# The q-singlet and the XXZ chain: a wrong coproduct and its repair

## Conventions and goal

Take $N$ spins 1/2 in a row with open ends. Each has the states $|\uparrow\rangle$ and $|\downarrow\rangle$ and the dimensionless operators $S^z$, with eigenvalues $\pm 1/2$, and $S^\pm=S^x\pm \mathrm{i}S^y$. A subscript names the site. Fix a real number $q>0$ and define

$$[x]_q=\frac{q^x-q^{-x}}{q-q^{-1}},\qquad \Delta=\frac{[2]_q}{2}=\frac{q+q^{-1}}{2},\qquad \eta=\ln q .$$

At $q=1$ the limit $[x]_q=x$ is understood. The algebra $su_q(2)$ has three generators with

$$[J_z,J_\pm]=\pm J_\pm,\qquad [J_+,J_-]=[2J_z]_q. \tag{1}$$

A single spin obeys (1) with its ordinary matrices, because $2S^z$ has eigenvalues $\pm1$ and $[\pm1]_q=\pm1$. A **coproduct** is a rule that builds the generators of two spins from those of each spin so that (1) holds again. A **singlet** is a state annihilated by all three generators.

The goal is to find the two-spin singlet $|w\rangle$, scaled to $\langle w|w\rangle=[2]_q$, and to build a chain from it. Let $e_n=|w\rangle\langle w|$ act on sites $n$ and $n+1$, and set

$$H=-\frac K2\sum_{n=1}^{N-1}e_n, \tag{2}$$

with an exchange energy $K>0$. In units of $K/2$ this is $-\sum_n e_n$. The bond operators are to obey the **Temperley–Lieb relations**

$$e_n^2=[2]_q\,e_n,\qquad e_ne_{n\pm1}e_n=e_n,\qquad e_ne_l=e_le_n\ \ \text{for } |n-l|\ge2. \tag{3}$$

The last relation holds because such bonds share no site. The first two can be checked for any candidate $|w\rangle=a|\uparrow\downarrow\rangle+b|\downarrow\uparrow\rangle$ with real $a$ and $b$. Its components $w_{\sigma\tau}$ satisfy $\sum_\tau w_{\sigma\tau}w_{\tau\rho}=ab\,\delta_{\sigma\rho}$. Projecting $|\chi\rangle_1|w\rangle_{23}$ on $\langle w|_{12}$ therefore hands the spin state $\chi$ from site 1 to site 3 with the factor $ab$. A triple product of neighbouring bond operators contains this transfer and its reverse, so

$$e_n^2=(a^2+b^2)\,e_n,\qquad e_ne_{n\pm1}e_n=(ab)^2\,e_n. \tag{4}$$

## The wrong attempt

**This attempt is wrong for $q\ne1$.** Its equations carry the letter W, and its states, bond operators and energies carry a tilde.

Each spin keeps its ordinary matrices, so the attempt adds the two spins in the ordinary way:

$$L_z=S_1^z+S_2^z,\qquad L_\pm=S_1^\pm+S_2^\pm. \tag{W1}$$

The raising operator sends $a|\uparrow\downarrow\rangle+b|\downarrow\uparrow\rangle$ to $(a+b)|\uparrow\uparrow\rangle$, so a singlet needs $b=-a$. The required length fixes $2a^2=2\Delta$:

$$|\tilde w\rangle=\sqrt\Delta\,\big(|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle\big). \tag{W2}$$

The projector on this antisymmetric state is $\tfrac14-\mathbf S_1\cdot\mathbf S_2$. Hence $\tilde e_n=2\Delta\,(\tfrac14-\mathbf S_n\cdot\mathbf S_{n+1})$, and (2) becomes

$$\tilde H=K\Delta\sum_{n=1}^{N-1}\Big(\mathbf S_n\cdot\mathbf S_{n+1}-\frac14\Big). \tag{W3}$$

The wrong answer is thus an isotropic Heisenberg chain in which $q$ rescales the exchange energy and leaves every eigenstate unchanged.

## The symptom

The state (W2) has $a^2+b^2=[2]_q$, so it passes the first relation in (3). It has $ab=-\Delta$, however, and (4) gives

$$\tilde e_n\tilde e_{n\pm1}\tilde e_n=\Delta^2\,\tilde e_n. \tag{W4}$$

The second relation in (3) demands the factor 1. The mismatch follows from

$$\Delta-1=\frac{(q-1)^2}{2q},$$

which vanishes at $q=1$ and is positive for every other $q>0$.

A different normalisation cannot remove the symptom. With $b=-a$, the triple product requires $a^2=1$, and the square then requires $[2]_q=2$, which means $q=1$. The fault must lie in the equal weights of the two spin configurations.

## The faulty line

The faulty line is (W1), which produced those equal weights. Its operators obey $[L_+,L_-]=2L_z$. On $|\uparrow\uparrow\rangle$ this commutator gives 2, whereas (1) requires $[2]_q=2\Delta$. For $q\neq1$ the operators (W1) therefore do not represent $su_q(2)$.

Plain addition suits a commutator that is linear in $J_z$. The bracket $[x]_q$ has a different addition rule, as expanding its definition shows:

$$[x+y]_q=[x]_q\,q^{y}+q^{-x}\,[y]_q. \tag{5}$$

In (5) each spin's contribution carries a weight that depends on the other spin.

## The mended derivation

### Step 1: the coproduct

A commutator contains two ladder operators, so give each of them the square root of the weight in (5):

$$J_z=S_1^z+S_2^z,\qquad J_\pm=S_1^\pm\,q^{S_2^z}+q^{-S_1^z}\,S_2^\pm. \tag{6}$$

The weights are diagonal, so the first relation in (1) holds. In $[J_+,J_-]$ the cross terms cancel: the product of $S_1^+q^{S_2^z}$ and $q^{-S_1^z}S_2^-$ equals $S_1^+S_2^-$ in either order, and the other pair is the adjoint of this one. What remains is

$$[J_+,J_-]=[2S_1^z]_q\,q^{2S_2^z}+q^{-2S_1^z}\,[2S_2^z]_q=[2J_z]_q,$$

by (5). For real $q>0$ we also have $J_-=J_+^\dagger$.

### Step 2: the singlet

The operator (6) acts as

$$J_+|\uparrow\downarrow\rangle=q^{-1/2}|\uparrow\uparrow\rangle,\qquad J_+|\downarrow\uparrow\rangle=q^{1/2}|\uparrow\uparrow\rangle,$$

and $J_-$ gives the same two factors with $|\downarrow\downarrow\rangle$. A singlet therefore needs $aq^{-1/2}+bq^{1/2}=0$. The choice $a=q^{1/2}$, $b=-q^{-1/2}$ has the required length, and the normalised **q-singlet** is

$$|s\rangle=\frac{|w\rangle}{\sqrt{[2]_q}}=\frac{q^{1/2}|\uparrow\downarrow\rangle-q^{-1/2}|\downarrow\uparrow\rangle}{\sqrt{q+q^{-1}}}. \tag{7}$$

Now $a^2+b^2=[2]_q$ and $ab=-1$. By (4), the Temperley–Lieb relations (3) hold for every $q>0$.

### Step 3: the Hamiltonian

In the basis $\uparrow\uparrow,\ \uparrow\downarrow,\ \downarrow\uparrow,\ \downarrow\downarrow$ the bond operator is

$$e=\begin{pmatrix}0&0&0&0\\0&q&-1&0\\0&-1&q^{-1}&0\\0&0&0&0\end{pmatrix}.$$

Its off-diagonal part is $-2(S_1^xS_2^x+S_1^yS_2^y)$. The projectors on $\uparrow\downarrow$ and $\downarrow\uparrow$ are $\tfrac14-S_1^zS_2^z\pm\tfrac12(S_1^z-S_2^z)$, with the upper sign for the first. Weighting them with $q$ and $q^{-1}$ gives

$$-\frac e2=S_1^xS_2^x+S_1^yS_2^y+\Delta\Big(S_1^zS_2^z-\frac14\Big)-\frac{q-q^{-1}}{4}\,(S_1^z-S_2^z).$$

In the sum over bonds, the last term cancels on every interior site. The result is

$$H=K\sum_{n=1}^{N-1}\Big[S_n^xS_{n+1}^x+S_n^yS_{n+1}^y+\Delta\Big(S_n^zS_{n+1}^z-\frac14\Big)\Big]-h\,(S_1^z-S_N^z), \tag{8}$$

with $h=K(q-q^{-1})/4$. This is the **open XXZ chain** with anisotropy $\Delta$ and opposite fields on its two ends. The wrong answer (W3) multiplies the transverse exchange by $\Delta$ as well, and it misses the end fields.

### Step 4: the symmetry

Repeating (6) along the chain gives $J_z=\sum_nS_n^z$ and

$$J_\pm=\sum_{n=1}^N q^{-(S_1^z+\dots+S_{n-1}^z)}\;S_n^\pm\;q^{S_{n+1}^z+\dots+S_N^z}. \tag{9}$$

The cross terms cancel pairwise as in Step 1, and repeated use of (5) yields (1).

Consider one bond operator $e_n$. The terms of (9) that flip a spin outside its bond depend on that bond through $S_n^z+S_{n+1}^z$, which commutes with $e_n$. The two remaining terms combine into the two-spin operator (6), times factors on other sites. That operator annihilates $|w\rangle$ and $\langle w|$, so its product with $e_n$ vanishes in either order. Hence $H$ commutes with $J_\pm$ and $J_z$.

### Step 5: the multiplets

The states with $J_z=m$ have $N/2-m$ down spins and span a space of dimension $\binom{N}{N/2-m}$. For any such state $\psi$, (1) gives

$$\|J_-\psi\|^2=\|J_+\psi\|^2+[2m]_q\,\|\psi\|^2 .$$

For $m>0$ the right side is positive, so $J_-$ annihilates no nonzero state. Its adjoint $J_+$ therefore maps the space with $m=j\ge0$ onto the whole space with $m=j+1$. The number of independent states with $m=j$ that $J_+$ annihilates is the difference of the two dimensions:

$$M_j=\binom{N}{N/2-j}-\binom{N}{N/2-j-1}. \tag{10}$$

Here $j$ runs from $N/2$ down to 0 or 1/2, and a binomial coefficient with negative lower entry is zero.

Start from one of these states and lower it repeatedly. By induction on the norm relation, the step from $m$ to $m-1$ multiplies the squared norm by $[j+m]_q[j-m+1]_q$, which first vanishes at $m=-j$. Since $H$ commutes with the generators, its spectrum consists of $M_j$ multiplets of $2j+1$ degenerate states for each $j$.

The count (10) does not contain $q$. The wrong chain is $\Delta$ times the chain at $q=1$, so it has the same multiplet counts, and counting multiplets cannot expose the fault.

## The size of the error

### Levels of four spins

For $N=4$, (10) gives two singlets, three triplets and one quintet. The quintet contains the state with all spins up, which every $e_n$ annihilates, so its energy is zero.

For the triplets, let $|v_n\rangle$ have $|w\rangle$ on bond $n$ and up spins elsewhere. These three states are independent, and $J_+$ annihilates them. Direct application gives $e_nv_n=2\Delta\,v_n$ and $e_nv_{n\pm1}=-v_n$, while more distant bonds give zero. The sum $\sum_ne_n$ is thus a tridiagonal matrix with eigenvectors $\sum_n\sin(nk\pi/4)\,v_n$, and

$$E_k=-K\Big(\Delta-\cos\frac{k\pi}{4}\Big),\qquad k=1,2,3. \tag{11}$$

For the singlets, take $|A\rangle=|w\rangle_{12}|w\rangle_{34}$. It is a singlet because (9) splits into two-spin ladder operators on these pairs, times diagonal factors. The state $|B\rangle=e_2|A\rangle$ is a second singlet, independent of the first because it contains $|\uparrow\uparrow\downarrow\downarrow\rangle$. The relations (3) give $e_1B=e_3B=A$, so

$$\sum_ne_n|A\rangle=4\Delta\,|A\rangle+|B\rangle,\qquad \sum_ne_n|B\rangle=2|A\rangle+2\Delta\,|B\rangle.$$

The eigenvalues of this two-by-two problem lead to

$$E_\pm=-\frac K2\Big(3\Delta\pm\sqrt{\Delta^2+2}\Big). \tag{12}$$

Each wrong level is $\Delta$ times its value at $q=1$. Subtracting (11) and (12) gives the errors

$$\tilde E_k-E_k=K(\Delta-1)\cos\frac{k\pi}{4},\qquad \tilde E_\pm-E_\pm=\mp\frac K2\Big(\sqrt3\,\Delta-\sqrt{\Delta^2+2}\Big). \tag{13}$$

Since $\Delta=\cosh\eta$, their leading terms are $\tfrac12K\eta^2\cos(k\pi/4)$ and $\mp K\eta^2/(2\sqrt3)$.

The plot below shows the errors (13) for four spins against $q$, in units of $K$, with a line at the value $q$ = 1.5 assumed in the example that follows. All four curves start from zero with zero slope at $q=1$ and then fan out in opposite pairs: the wrong attempt puts $E_1$ and $E_-$ too high, and $E_3$ and $E_+$ too low by the same amounts. The triplet $E_2$ and the quintet have no error at any $q$ and are not drawn.

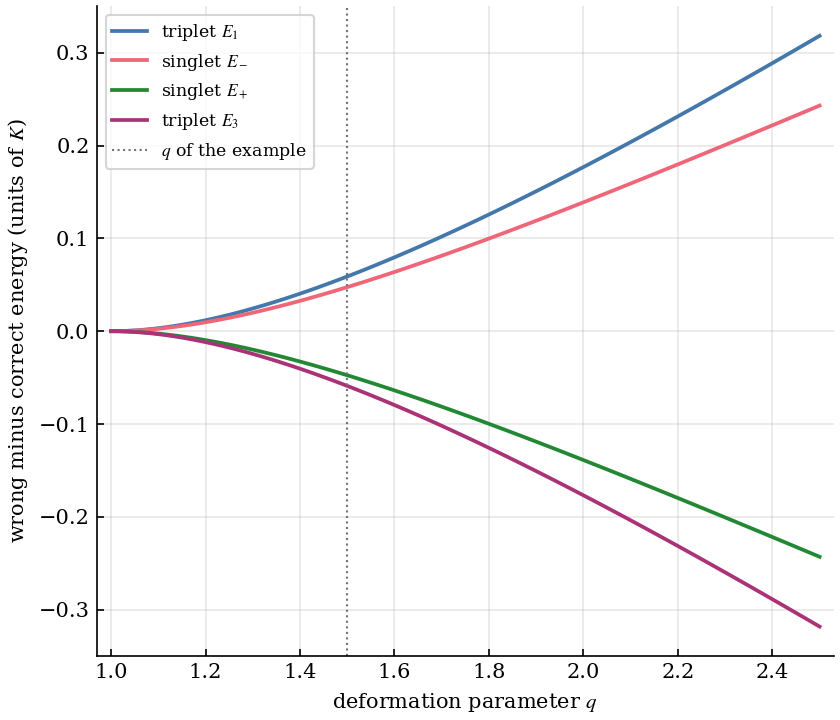

### An isotropic row of quantum dots

Take a model row of four semiconductor quantum dots, each holding one electron spin. Let neighbours couple by isotropic antiferromagnetic exchange of assumed strength $K$ = 0.1 meV, with no fields. This is (8) with $\Delta=1$ and $h=0$, which means $q$ = 1.

**In this isotropic model the error is zero.** Every weight in (6) is the identity, so (W1) and (6) are the same operators and both errors in (13) vanish. A check made at $q=1$ cannot tell the two derivations apart.

### The same row away from the isotropic point

Now give the model an assumed $q$ = 1.5 at the same $K$. This means an anisotropy $\Delta$ = 1.083 and an end field $h$ = 0.0208 meV. The factor in the symptom (W4) becomes 1.174 instead of 1. The table lists the model's energies in meV.

| Level | Both derivations, $q$ = 1 | Correct, $q$ = 1.5 | Wrong, $q$ = 1.5 | Wrong minus correct |
|---|---|---|---|---|
| Singlet $E_+$ | -0.2366 | -0.2516 | -0.2563 | -0.0047 |
| Triplet $E_3$ | -0.1707 | -0.1790 | -0.1849 | -0.0059 |
| Triplet $E_2$ | -0.1000 | -0.1083 | -0.1083 | 0 |
| Singlet $E_-$ | -0.0634 | -0.0734 | -0.0687 | 0.0047 |
| Triplet $E_1$ | -0.0293 | -0.0376 | -0.0317 | 0.0059 |
| Quintet | 0 | 0 | 0 | 0 |

The gap $E_3-E_+$ above the ground state is 0.0725 meV. The wrong attempt gives 0.0714 meV, too small by 1.6 %. The triplet spread $E_1-E_3=K\sqrt{2}$ is independent of $q$, whereas the wrong attempt multiplies it by $\Delta$ and overestimates it by 8.3 %.

The states are already wrong at first order in $\eta$. For a single pair of dots, both derivations give the levels $-K\Delta$ and 0, but the correct ground state (7) is polarised:

$$\langle S_1^z\rangle=-\langle S_2^z\rangle=\frac{q-q^{-1}}{2(q+q^{-1})}=\frac12\tanh\eta .$$

At $q$ = 1.5 this is 0.192, while the wrong singlet (W2) gives zero for every $q$.